# Popov–Fedotov projection for a spin pair: a term that spoils it

## Conventions

- Each site $j$ carries a spin 1/2, written with auxiliary fermions $f_{j\uparrow}, f_{j\downarrow}$:
$$\mathbf S_j=\tfrac12\sum_{ab}f^\dagger_{ja}\boldsymbol\sigma_{ab}f_{jb},\qquad n_j=\sum_a f^\dagger_{ja}f_{ja}.$$
- Spins are in units of $\hbar$. $\beta=1/kT$ with $T>0$.
- Physical states have $n_j=1$ on every site. The states $n_j=0$ and $n_j=2$ belong to the fermion space but not to the spin space. Both are singlets, so $\mathbf S_j$ gives zero on them.
- The fermion trace covers all occupations:
$$Z_F=\mathrm{Tr}\,e^{-\beta(H-\mu\sum_j n_j)},\qquad \mu=-\frac{i\pi kT}{2}.$$
- Hence $e^{\beta\mu}=-i$ and $1+e^{2\beta\mu}=0$.

**Model system.** Two localised donor-electron spins in a doped semiconductor, with Hamiltonian $H=J\,\mathbf S_1\cdot\mathbf S_2$ and an assumed exchange $J=$ 0.5 meV, at $T=$ 4 K. The auxiliary fermions are not the donor electrons: their occupation is a device for writing spin operators. Set $x=\beta J$.

**Task.** Find the spin partition function $Z_s$ from a fermion trace.

## Wrong attempt

**The result of this section is false.**

**(A1)** Write the exchange with products of on-site fermion bilinears:
$$\mathbf S_1\cdot\mathbf S_2=\tfrac12 X-\tfrac14 n_1n_2,\qquad X=\sum_{ab}f^\dagger_{1a}f_{1b}f^\dagger_{2b}f_{2a}.$$

**(A2)** Physical states have $n_1=n_2=1$, so replace $n_1n_2$ by 1:
$$H'=J\left(\tfrac12X-\tfrac14\right).$$

**(A3)** Let the imaginary chemical potential remove the unphysical states, and take the trace of $e^{-\beta(H'-\mu n_1-\mu n_2)}$ over the 16 fermion states. By (A1),
$$H'=J\,\mathbf S_1\cdot\mathbf S_2+\tfrac J4(n_1n_2-1).$$

| $(n_1,n_2)$ | states | $e^{\beta\mu(n_1+n_2)}$ | energy under $H'$ |
|---|---|---|---|
| (1,1) singlet | 1 | $-1$ | $-3J/4$ |
| (1,1) triplet | 3 | $-1$ | $J/4$ |
| (0,0) | 1 | $1$ | $-J/4$ |
| (0,1), (1,0) | 4 | $-i$ | $-J/4$ |
| (0,2), (2,0) | 2 | $-1$ | $-J/4$ |
| (1,2), (2,1) | 4 | $i$ | $J/4$ |
| (2,2) | 1 | $1$ | $3J/4$ |

**(A4)** Divide the sum by $(-i)^2=-1$. The claimed partition function is
$$Z'=e^{3x/4}+3e^{-x/4}+e^{x/4}-e^{-3x/4}+8i\sinh\frac x4 .\qquad\textbf{(wrong)}$$

## Symptom

1. **$Z'$ is complex.** The spin Hamiltonian is Hermitian, so $Z_s$ is a sum of positive Boltzmann factors. The imaginary part $8\sinh(x/4)$ vanishes only at $x=0$.

2. **Dropping the imaginary part does not help.** On the four spin states $\mathrm{Tr}\,\mathbf S_1\cdot\mathbf S_2=0$, so $Z_s=4+O(x^2)$. The claimed result has
$$Z'=4+(1+2i)x+O(x^2).$$
Its real part has a linear term that the trace forbids.

## Faulty line

The fault is (A2). The identity in (A1) holds on all 16 states. The replacement $n_1n_2\to1$ holds on the four physical states alone, and it adds
$$V=\frac J4(n_1n_2-1)$$
to the Hamiltonian.

$V$ vanishes on the physical states, but that is not enough. The projection does not suppress unphysical states one by one: it cancels the state $n_j=0$ against the state $n_j=2$. The two must therefore have equal energy. For site 1,
$$V(n_1=2)-V(n_1=0)=\frac J4(2n_2-1)+\frac J4=\frac{J n_2}{2}.$$
This difference is nonzero for $n_2=1$ and $n_2=2$, and the partners no longer cancel.

## Mended derivation

**Premise.** $H$ is a Hermitian polynomial in the spin operators $\mathbf S_1,\dots,\mathbf S_N$, each written with fermions as above. No constraint is inserted into $H$.

**Step 1: blocks.** Each $\mathbf S_i$ commutes with each $n_j$. So $H$ splits into blocks of fixed occupations.

**Step 2: one site.** Take site 1. In the blocks $n_1=0$ and $n_1=2$ the operator $\mathbf S_1$ is zero, and $H$ reduces in both to the same operator $H_0$ on the other sites. The spin operators are even in the fermions, so no exchange sign distinguishes the two blocks. Their joint contribution is
$$(1+e^{2\beta\mu})\,\mathrm{Tr}_{\text{rest}}\,e^{-\beta(H_0-\mu\sum_{j>1}n_j)}=0 .$$
What remains is $n_1=1$, with weight $e^{\beta\mu}=-i$.

**Step 3: all sites.** Repeat for sites $2,\dots,N$. Each site leaves one factor $-i$:
$$\boxed{Z_F=(-i)^N Z_s,\qquad Z_s=i^N Z_F}$$

**Step 4: averages.** Let $A$ be a polynomial in the spin operators. It too has equal blocks at $n_j=0$ and $n_j=2$, so the same cancellation holds in $\mathrm{Tr}\,A\,e^{-\beta(H-\mu\sum_j n_j)}$. The factor $(-i)^N$ drops out of the ratio, and the fermion average of $A$ equals its spin average.

**The pair.** Keep $n_1n_2$ as an operator:
$$H=J\left(\tfrac12X-\tfrac14n_1n_2\right)=J\,\mathbf S_1\cdot\mathbf S_2 .$$
All unphysical states now have energy zero. Their weights, in the order of the table, add to
$$1-4i-2+4i+1=0 .$$
The physical states give $Z_F=-Z_s$ with
$$Z_s=e^{3x/4}+3e^{-x/4}.$$

**Which extra terms are harmless?** Step 2 needs equal blocks at $n_j=0$ and $n_j=2$, not zero energy there. A term such as $\lambda\sum_j(n_j-1)^2$ with real $\lambda$ vanishes at $n_j=1$ and equals $\lambda$ at both unphysical occupations of a site. It leaves $Z_F$ unchanged.

## Matsubara frequencies

Take imaginary time $\tau$ in units of inverse energy, so that frequencies are energies. The fermion fields are antiperiodic over $\beta$, with $\omega_n=2\pi kT(n+\tfrac12)$ and $n$ any integer. For fields varying as $e^{-i\omega_n\tau}$ the quadratic part of the action contains
$$\partial_\tau-\mu\;\to\;-i\omega_n+\frac{i\pi kT}{2}=-i\nu_n,\qquad \nu_n=2\pi kT\left(n+\tfrac14\right).$$
The chemical potential is thus absorbed in the shifted frequencies $\nu_n$.

**Check on one spin.** Let $H=-hS^z$ and $y=\beta h/2$. The fermion levels are $\mp h/2$ for up and down. With $e^{-\beta\mu}=i$ the occupations give
$$\langle n_\uparrow\rangle-\langle n_\downarrow\rangle=\frac1{1+ie^{-y}}-\frac1{1+ie^{y}}=\tanh y .$$
The frequency sum gives the same:
$$kT\sum_n\frac{h}{\nu_n^2+h^2/4}=\sum_n\frac{2y}{4\pi^2(n+\frac14)^2+y^2}=\tanh y .$$
So $\langle S^z\rangle=\tfrac12\tanh(\beta h/2)$, the result for a spin 1/2. Each occupation is complex by itself, while their difference, a spin average, is real.

## Size of the error

The false term changes the partition function by
$$Z'-Z_s=e^{x/4}-e^{-3x/4}+8i\sinh\frac x4 .$$

Two averages show what this does to the donor pair.

**Spin correlation.** Since $H/J=\mathbf S_1\cdot\mathbf S_2$,
$$\langle\mathbf S_1\cdot\mathbf S_2\rangle=-\frac{d\ln Z_s}{dx}=\frac34\,\frac{1-e^x}{3+e^x}.$$
The wrong attempt puts $-d\ln Z'/dx$ in its place.

**Magnetic fluctuation.** Let $M=S_1^z+S_2^z$. It commutes with $H$, and in zero field $\langle M\rangle=0$, so the susceptibility is proportional to $\beta\langle M^2\rangle$. Two triplet states have $M^2=1$:
$$\langle M^2\rangle=\frac{2e^{-x/4}}{Z_s}.$$
Under $H'$ the states with one singly occupied site also enter, with $M^2=1/4$ each. They turn the average into
$$\langle M^2\rangle'=\frac{2e^{-x/4}+2i\sinh(x/4)}{Z'} .$$

For the assumed exchange, $x=$ 1.45:

| quantity | correct | wrong, real part | wrong, imaginary part |
|---|---|---|---|
| partition function | 5.06 | 6.16 | 2.97 |
| $\langle\mathbf S_1\cdot\mathbf S_2\rangle$ | −0.337 | −0.441 | −0.134 |
| $\langle M^2\rangle$ | 0.275 | 0.231 | 0.00935 |

- The imaginary part of $Z'$ exceeds half of the correct $Z_s$.
- Keeping real parts changes the spin correlation by 30.8 percent and the magnetic fluctuation by −16.2 percent, relative to the correct values.
- The real part of $-kT\ln Z'$ differs from the free energy $-kT\ln Z_s$ by −0.104 meV per pair.

**Temperature dependence.** For $J>0$ the two limits follow from the leading exponentials and from the expansion in $x$:
$$\frac{Z'-Z_s}{Z_s}\to(1+4i)e^{-x/2}\quad(x\gg1),\qquad \frac{Z'-Z_s}{Z_s}\to\frac{(1+2i)x}{4}\quad(x\ll1).$$
The relative error in $Z$ vanishes at both ends. A test deep in the singlet regime, or at $kT\gg J$, can therefore miss the slip. A test at $kT$ of the order of $J$ shows it, as the table does.

The relative error $(Z'-Z_s)/Z_s$ is plotted against $kT/J$ for $J>0$, with the vertical line marking the donor pair at $J=$ 0.5 meV and $T=$ 4 K. Its real and imaginary parts each have a single maximum at $kT$ somewhat below $J$ and fall towards zero on both sides. The imaginary part is the larger one throughout.

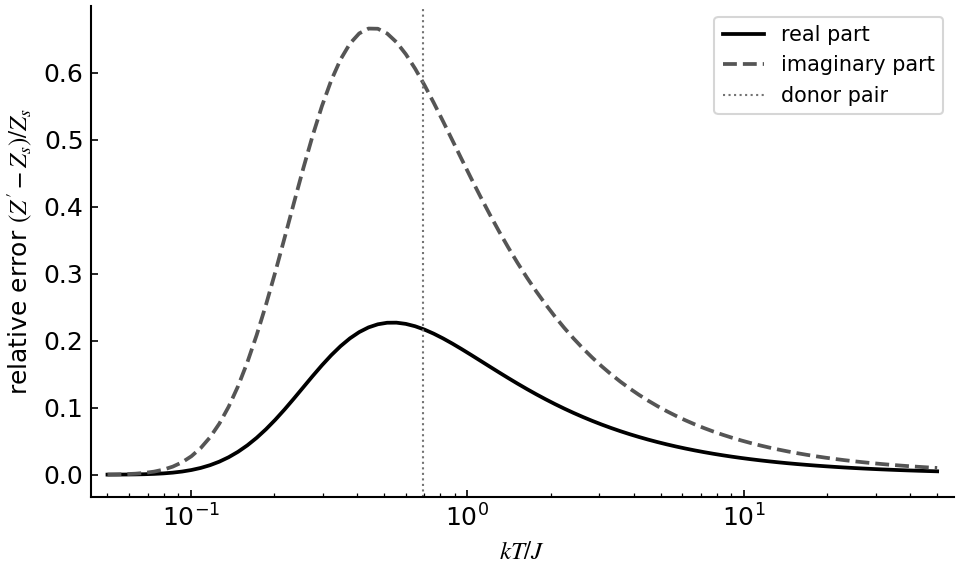

**Rule for the algebra.** Before adding a term that vanishes on the physical states, compare its blocks at $n_j=0$ and $n_j=2$. If the term commutes with every $n_j$ and these blocks are equal for every site, the projection survives. If a constraint has been used to replace $n_j$ by 1, restore the operator before taking the fermion trace.